Mean-field error of a two-body Coulomb atom: limits and scaling

1. Premises and dimensions

Take two distinguishable point particles: an electron of mass m at rₑ, and a "nucleus" of mass M and charge +Z at rₙ. In positronium the nucleus is the positron. The model is nonrelativistic, without spin, annihilation or external fields. Atomic units are used: ħ, e, the electron mass and the Coulomb constant equal 1, so energies are in hartree and lengths in bohr. With r = |rₑ − rₙ|,

H = pₑ²/(2m) + pₙ²/(2M) − Z/r.   (1)

The nuclear-electronic orbital mean field minimises ⟨H⟩ over normalised products φ(rₑ)χ(rₙ). Call the infimum E_P.

Measure lengths in units of 1/(Zm):

H = Z²m [−∇ₑ²/2 − ε²∇ₙ²/2 − 1/r],   ε = √(m/M).

This rescaling maps products to products and Gaussians to Gaussians. Each energy below is therefore Z²m times a function of ε, and each length is 1/(Zm) times a function of ε. Relative errors depend on ε alone: neither Z nor the common mass scale has a crossover.

The reference is the Coulomb ground state with the centre of mass at rest:

E₀ = −Z²μ/2,   μ = mM/(m + M) = m/(1 + ε²).   (2)

Its mean separation is 3/(2Zμ), and its probability density at r = 0 is (Zμ)³/π.

2. The Gaussian product

Take ψ ∝ exp(−αₑrₑ²) exp(−αₙrₙ²). A factor with exponent α has ⟨p²⟩ = 3α and position variance 1/(4α) per component. Independent variances add, so rₑ − rₙ has the Gaussian distribution belonging to the exponent γ, where

1/γ = 1/αₑ + 1/αₙ.

Then ⟨1/r⟩ = 2√(2γ/π), and

E = 3αₑ/(2m) + 3αₙ/(2M) − 2Z√(2γ/π).   (3)

First minimise at fixed γ. The Cauchy-Schwarz inequality gives

(αₑ/m + αₙ/M)(1/αₑ + 1/αₙ) ≥ (1/√m + 1/√M)² ≡ 1/m*,

with equality at

αₙ/αₑ = √(M/m) = 1/ε.

Thus E = 3γ/(2m*) − 2Z√(2γ/π), a one-body problem of mass m* = m/(1 + ε)². Its minimum lies at γ = 8Z²m*²/(9π), with αₑ = (1 + ε)γ:

E_G = −4Z²m*/(3π) = −[4/(3π)] Z²m/(1 + √(m/M))².   (4)

Inverse masses add in μ; their square roots add in m*.

3. Two separate losses

A Gaussian exp(−γr²) in the relative coordinate, with the centre of mass at rest, has the energy

E_rel(γ) = 3γ/(2μ) − 2Z√(2γ/π).

Its minimum is E_C = −4Z²μ/(3π). Hence

E_C = gE₀,   E_G = g f E₀,

g = 8/(3π) = 0.849,   f = m*/μ = (1 + ε²)/(1 + ε)².

The factor g is the cost of the Gaussian shape and is independent of the masses. Among Gaussians, the factor f = E_G/E_C is the cost of the product form; for arbitrary orbitals, section 7 shows that E_P/E₀ ≤ f. Define the fractional mean-field loss among Gaussians,

δ = 1 − f = 2ε/(1 + ε)² = 1/[2 cosh²(u/2)],   u = ln ε.   (5)

The product has ⟨r⟩ = √(2/(πγ)) = 3/(2Zm*), which is 1/f times the reference value. Its density at r = 0 is (2γ/π)^(3/2), which is 64f³/(27π²) times the reference value.

4. Regimes of the mass ratio

Heavy nucleus, ε ≪ 1:

E_G = −[4Z²m/(3π)] (1 − 2ε + 3ε² − …),
E₀ = −(Z²m/2)(1 − ε² + ε⁴ − …),
δ = 2ε − 4ε² + …

Relative to its own clamped-nucleus value, E_G shifts by 2√(m/M) at leading order, whereas E₀ shifts by m/M.

The square root comes from a balance in (3). Localising the nucleus costs 3αₙ/(2M). Smearing it costs Z√(2αₑ/π) αₑ/αₙ to first order in αₑ/αₙ. The minimum of the sum scales as M^(−1/2). The ratio of nuclear to electronic width is √ε = (m/M)^(1/4).

For hydrogen, with M the proton mass, ε = 0.0233 and E_G = −0.405 hartree. The relative shift is 0.0451 for E_G and 5.44 × 10⁻⁴ for E₀, a ratio of 82.8.

Light nucleus, ε ≫ 1. Exchanging the masses sends ε to 1/ε and leaves μ, m* and δ unchanged:

E_G = −[4Z²M/(3π)] (1 − 2/ε + 3/ε² − …),
δ = 2/ε − 4/ε² + …

The lighter particle sets the energy scale and has the wider orbital.

Comparable masses, |u| ≪ 1:

δ = 1/2 − u²/8 + u⁴/48 − …

The loss peaks at equal masses, where it is 1/2. A small mass imbalance changes it at second order. The series in ε and in 1/ε both diverge at ε = 1, since their terms there do not tend to zero.

5. Where the energy goes

Let R = (m rₑ + M rₙ)/(m + M). In the coordinates R and rₑ − rₙ, the exponent of ψ has a cross term proportional to Mαₑ − mαₙ. Rearranging (3) gives

E = T_cm + T_x + E_rel(γ),   (6)

T_cm = 3(αₑ + αₙ)/[2(m + M)],
T_x = 3(Mαₑ − mαₙ)²/[2mM(m + M)(αₑ + αₙ)].

T_cm is the kinetic energy of the localised centre of mass. T_x is the extra internal kinetic energy caused by the cross term, which entangles the two coordinates.

Put Δ = E_G − E_C = 2ε|E_G|/(1 + ε²). At the optimum of section 2 the three contributions to Δ are:

• centre-of-mass localisation: T_cm = Δ/2;
• entanglement: T_x = (1/2 − δ)Δ;
• swelling of the atom: E_rel(γ) − E_C = δΔ.

Localisation of the centre of mass supplies half the loss at every mass ratio. The other half tends to pure entanglement for ε → 0 and is pure swelling at ε = 1.

Subtracting T_cm after the variation therefore removes half of Δ. Subtracting it before the variation removes all of Δ: by (6) the optimum moves to αₙ/αₑ = M/m, where T_x = 0, and the minimum becomes E_C.

6. Crossovers

The crossovers below refer to δ, the loss among Gaussians. On the branch ε ≤ 1, inversion of (5) gives

ε = [1 − δ − √(1 − 2δ)]/δ.   (7)

• δ = 1/4. The loss is half its peak value, and swelling equals entanglement. This occurs at M/m = 17 + 12√2 = 34.0.

• δ = 1 − g. Among Gaussians, the product form costs the same factor as the shape: f = g. This occurs at M/m = 124. Closer to equal masses, as in positronium, f < g. Farther away, as in hydrogen, f > g.

• Small δ. The required mass ratio grows as 4/δ². A loss of 1 % needs M/m = 39202 by (7).

Each crossover has a mirror image at the reciprocal mass ratio.

7. Bounds for arbitrary orbitals

Lower bound. Take any product of finite kinetic energy. Multiplying each orbital by a plane wave can remove its mean momentum. This leaves the potential energy unchanged and does not raise the kinetic energy, so assume ⟨pₑ⟩ = ⟨pₙ⟩ = 0. The product form then gives ⟨pₑ·pₙ⟩ = 0.

Define q = λpₑ − (1 − λ)pₙ with λ = 1/(1 + ε). This momentum is canonically conjugate to rₑ − rₙ. Since λ²/m* = 1/m and (1 − λ)²/m* = 1/M,

⟨H⟩ = ⟨q²/(2m*) − Z/r⟩ ≥ −Z²m*/2.

The last step is the variational principle for a Coulomb problem of mass m*. Together with the trial energy (4),

fE₀ ≤ E_P ≤ g f E₀.   (8)

Every product thus misses at least the fraction δ of the binding energy.

Upper bound for small ε. Take the clamped-nucleus 1s orbital for the electron and a Gaussian for the nucleus. The electron density peaks at its centre, with value (Zm)³/π. By Gauss's law, the potential energy of the nucleus at distance s from that centre is at most −Z²m + (2/3)Z⁴m³s². With ⟨s²⟩ = 3/(4αₙ),

E_P ≤ −Z²m/2 + 3αₙ/(2M) + Z⁴m³/(2αₙ).

The right side is smallest at αₙ = Z²√(m³M/3), where it equals −(Z²m/2)(1 − 2√3 ε). Write E_P = −(Z²m/2)(1 − η). Then

1 − 1/(1 + ε)² ≤ η ≤ 2√3 ε.   (9)

Both bounds are linear in ε as ε → 0. The error of order √(m/M) therefore survives full optimisation of the orbitals. For hydrogen, E_P lies between −0.477 and −0.460 hartree, against E₀ = −0.4997 hartree.

Two bounds on the error of the best product, δ and the upper bound from (9), fall in parallel as (M/m)^(−1/2) for a heavy nucleus, while the error of the Gaussian product levels off at the shape cost 1 − g = 0.151. The curves give the fractional error 1 − E/E₀ against M/m and are the same for every Z and m. The error of the best product lies between δ and the lower of the other two curves, which is the Gaussian product near equal masses and the bound from (9) for hydrogen.

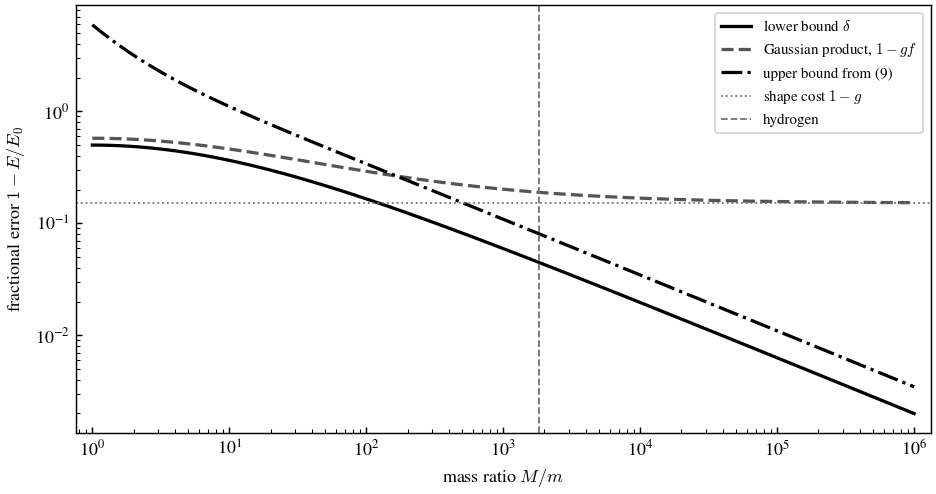

8. Positronium

Here Z = 1 and m = M = 1, so ε = 1, μ = 1/2, m* = 1/4 and f = δ = 1/2. The optimal exponents are αₑ = αₙ = 1/(9π) = 0.0354 bohr⁻².

• Coulomb ground state: E₀ = −0.250 hartree = −6.80 eV, with ⟨r⟩ = 3 bohr.
• Relative Gaussian: E_C = −0.212 hartree = −5.77 eV, with the same ⟨r⟩.
• Gaussian product: E_G = −1/(3π) = −0.106 hartree = −2.89 eV, with ⟨r⟩ = 6 bohr.

The Gaussian product retains 42.4 % of the binding energy and 3.00 % of the density at r = 0. Its loss Δ = 2.89 eV divides equally between centre-of-mass motion and swelling, 1.44 eV each, and T_x vanishes.

By (8), the best product lies between −3.40 and −2.89 eV. Better orbitals can gain at most 0.514 eV over the Gaussians. At least 3.40 eV, half the binding energy, is out of reach of any product.